## The random-mixing assumption in the regular-solution isotherm

Let $x$ be the fraction of occupied lithium sites in Li$_x$TiS$_2$, and let $V$ be the voltage against a lithium electrode of fixed chemical potential $\mu_{\rm Li}$. The regular-solution isotherm and its differential capacity are

$$
V=V_0-\frac{kT}{e}\ln\frac{x}{1-x}-\frac{W}{e}(1-2x),\qquad
-\frac{dx}{dV}=\frac{e}{\dfrac{kT}{x(1-x)}-2W}.
$$

In this convention repulsion between the ions means $W<0$. The denominator is then positive at every composition, and the capacity has its maximum $e/(4kT-2W)$ at $x=1/2$. The isotherm assumes that interacting ions are still distributed at random. This section drops that assumption and keeps the rest of the model.

### Where the assumption enters

Take $M$ equivalent sites, each with $z$ nearest neighbours and occupation $n_i=0$ or $1$. An ion has site energy $\varepsilon$, and two ions on neighbouring sites add an energy $J$, positive for repulsion:

$$
E=\varepsilon\sum_i n_i+U,\qquad U=J\sum_{\langle ij\rangle}n_in_j .
$$

There are $zM/2$ neighbour pairs. Let $p_{11}$ be the fraction of them with both sites occupied, so that the mean interaction energy per site is $zJp_{11}/2$. Random mixing sets

$$
p_{11}=x^2
$$

and takes the entropy of ions placed without regard to their neighbours. The free energy per site becomes

$$
g_0=\varepsilon x+kT\left[x\ln x+(1-x)\ln(1-x)\right]+\frac{zJ}{2}x^2 .
$$

With $eV=\mu_{\rm Li}-\partial g/\partial x$, this gives the isotherm above, where

$$
W=-\frac{zJ}{2},\qquad eV_0=\mu_{\rm Li}-\varepsilon+W .
$$

The assumption therefore enters through the statistical weights: all arrangements with the same $x$ count equally, although their energies $U$ differ.

### The first correction

Restore the Boltzmann weights at fixed $x$. Let $\langle\cdots\rangle_0$ denote the average over all arrangements of $xM$ ions with equal weight. The interaction contributes to the total free energy

$$
-kT\ln\left\langle e^{-U/kT}\right\rangle_0
=\langle U\rangle_0-\frac{1}{2kT}\left(\langle U^2\rangle_0-\langle U\rangle_0^2\right)+\dots
$$

The first term is the random-mixing energy. The second is the first correction, of order $J^2/kT$.

To find the variance, write $n_i=x+\delta_i$. Since the number of ions is fixed, $\sum_i\delta_i=0$, and the terms linear in $\delta_i$ cancel:

$$
U=J\left[\frac{zM}{2}x^2+\sum_{\langle ij\rangle}\delta_i\delta_j\right].
$$

For large $M$, each pair contributes $\langle\delta_i^2\delta_j^2\rangle_0=[x(1-x)]^2$ to the variance of the sum. Two different pairs that share a site have a covariance of order $1/M$, and there are of order $M$ such combinations. Two pairs without a common site have a covariance of order $1/M^2$, and there are of order $M^2$ combinations. Both groups add a total that does not grow with $M$, so they drop out of the free energy per site. Hence

$$
\langle U^2\rangle_0-\langle U\rangle_0^2=\frac{zM}{2}J^2[x(1-x)]^2,
$$

and the correction per site is

$$
\Delta g=-\frac{zJ^2}{4kT}[x(1-x)]^2=-\frac{W^2}{z\,kT}[x(1-x)]^2 .
$$

It lowers the free energy for either sign of $W$. Its meaning follows from $\partial g/\partial J=zp_{11}/2$ at fixed $x$ and $T$:

$$
p_{11}=x^2-\frac{J}{kT}[x(1-x)]^2 .
$$

Repulsive ions occupy neighbouring sites less often than random placement would have it.

Differentiating $\Delta g$ once gives the voltage correction,

$$
\Delta V=\frac{2W^2}{z\,e\,kT}\,x(1-x)(1-2x),
$$

and differentiating again gives the corrected capacity,

$$
-\frac{dx}{dV}=\frac{e}{\dfrac{kT}{x(1-x)}-2W-\dfrac{2W^2}{z\,kT}\left[1-6x(1-x)\right]} .
$$

At half filling the bracket equals $-1/2$, so that

$$
-\frac{dx}{dV}\bigg|_{x=1/2}=\frac{e}{4kT-2W+\dfrac{W^2}{z\,kT}} .
$$

The correction reduces the capacity in the middle of the composition range. It changes sign where $x(1-x)=1/6$, that is at $x=(1\pm1/\sqrt3)/2$, and raises the capacity outside these two compositions. At fixed $W$ it varies as $1/z$: the same total interaction spread over more neighbours gives a smaller correction.

### Size for a model of Li$_x$TiS$_2$

Let the lithium sites form a triangular lattice with an assumed $z=6$ neighbours and an assumed repulsion $J=20$ meV per neighbouring pair. At $T=298$ K these parameters give $W=-60.0$ meV and $J/kT=0.779$. The results below belong to this model.

| Quantity at $x=1/2$ | Random mixing | With first correction |
|---|---:|---:|
| Doubly occupied pairs, $p_{11}$ | 0.250 | 0.201 |
| $-dx/dV$ in V$^{-1}$ | 4.49 | 4.06 |

The capacity at half filling falls by 9.5 percent. It remains the maximum of the corrected curve. To see this, differentiate the corrected denominator with respect to $q=x(1-x)$, which gives $-kT/q^2+12W^2/(z\,kT)$. This is negative for all $q\le1/4$ if $W^2<4z(kT)^2/3$, a condition that the parameters fulfil.

The corrected capacity has a lower and flatter maximum than the random-mixing capacity, and the two curves cross at $x=0.211$ and $x=0.789$. Both are plotted against composition for $z=6$, $J=20$ meV and $T=298$ K. Outside the crossings the corrected curve lies slightly higher.

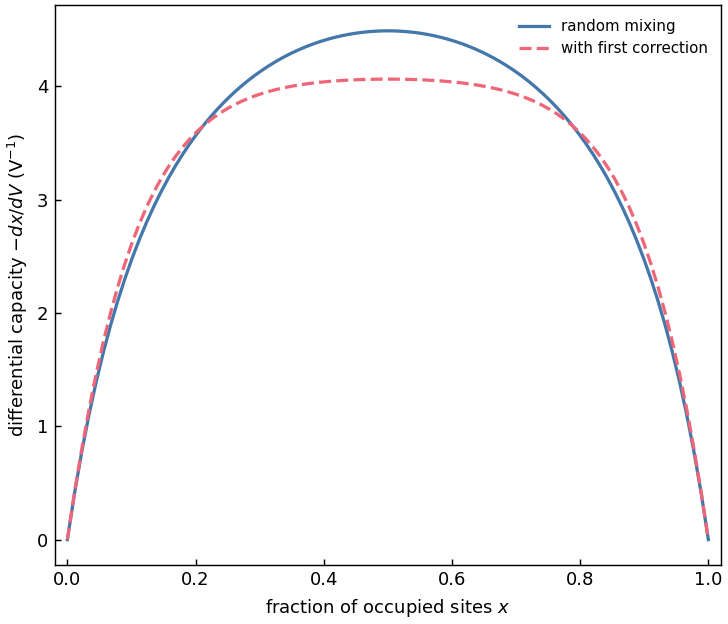

The voltage is unchanged at $x=1/2$. The largest shift occurs where $x(1-x)=1/6$ and has the magnitude

$$
|\Delta V|_{\max}=\frac{W^2}{3\sqrt3\,z\,e\,kT},
$$

which is 4.50 mV. The shift is positive at $x=0.211$ and negative at $x=0.789$. Correlation thus changes the slope in the middle of the curve while leaving the midpoint voltage in place.

### A check that sums all orders

The expansion stops at second order in $J$. Its result can be compared with a full sum over arrangements on a long tube cut from the triangular lattice. Each ring of the tube has four sites, and site $k$ touches sites $k$ and $k+1$ of the next ring, counted around the ring. Every site then has six different neighbours.

For ring arrangements $a$ and $b$, let $N_a$ be the number of ions in a ring, $R_a$ the number of occupied neighbour pairs within it, and $B_{ab}$ the number of occupied pairs between the two rings. With $\mu$ measured from $\varepsilon$, the transfer matrix is

$$
T_{ab}=\exp\left[-\frac{J}{kT}\left(B_{ab}+\frac{R_a+R_b}{2}\right)+\frac{\mu}{kT}\,\frac{N_a+N_b}{2}\right].
$$

Its largest eigenvalue $\lambda$ gives $x=(kT/4)\,\partial\ln\lambda/\partial\mu$. Since $-dx/dV=e\,dx/d\mu$,

$$
-\frac{dx}{dV}=\frac{e\,kT}{4}\,\frac{\partial^2\ln\lambda}{\partial\mu^2}.
$$

Exchanging ions and vacancies maps $\mu$ to $6J-\mu$, so half filling lies at $\mu=3J$. The second derivative is evaluated there as a central difference with a step of 0.005 in $\mu/kT$. For the same $J$ and $T$ the tube has a capacity of 4.16 V$^{-1}$ there. This value lies between the two capacities in the table and closer to the corrected one. For the tube, the first correction therefore has the right sign and overshoots, and it removes more than half of the random-mixing error.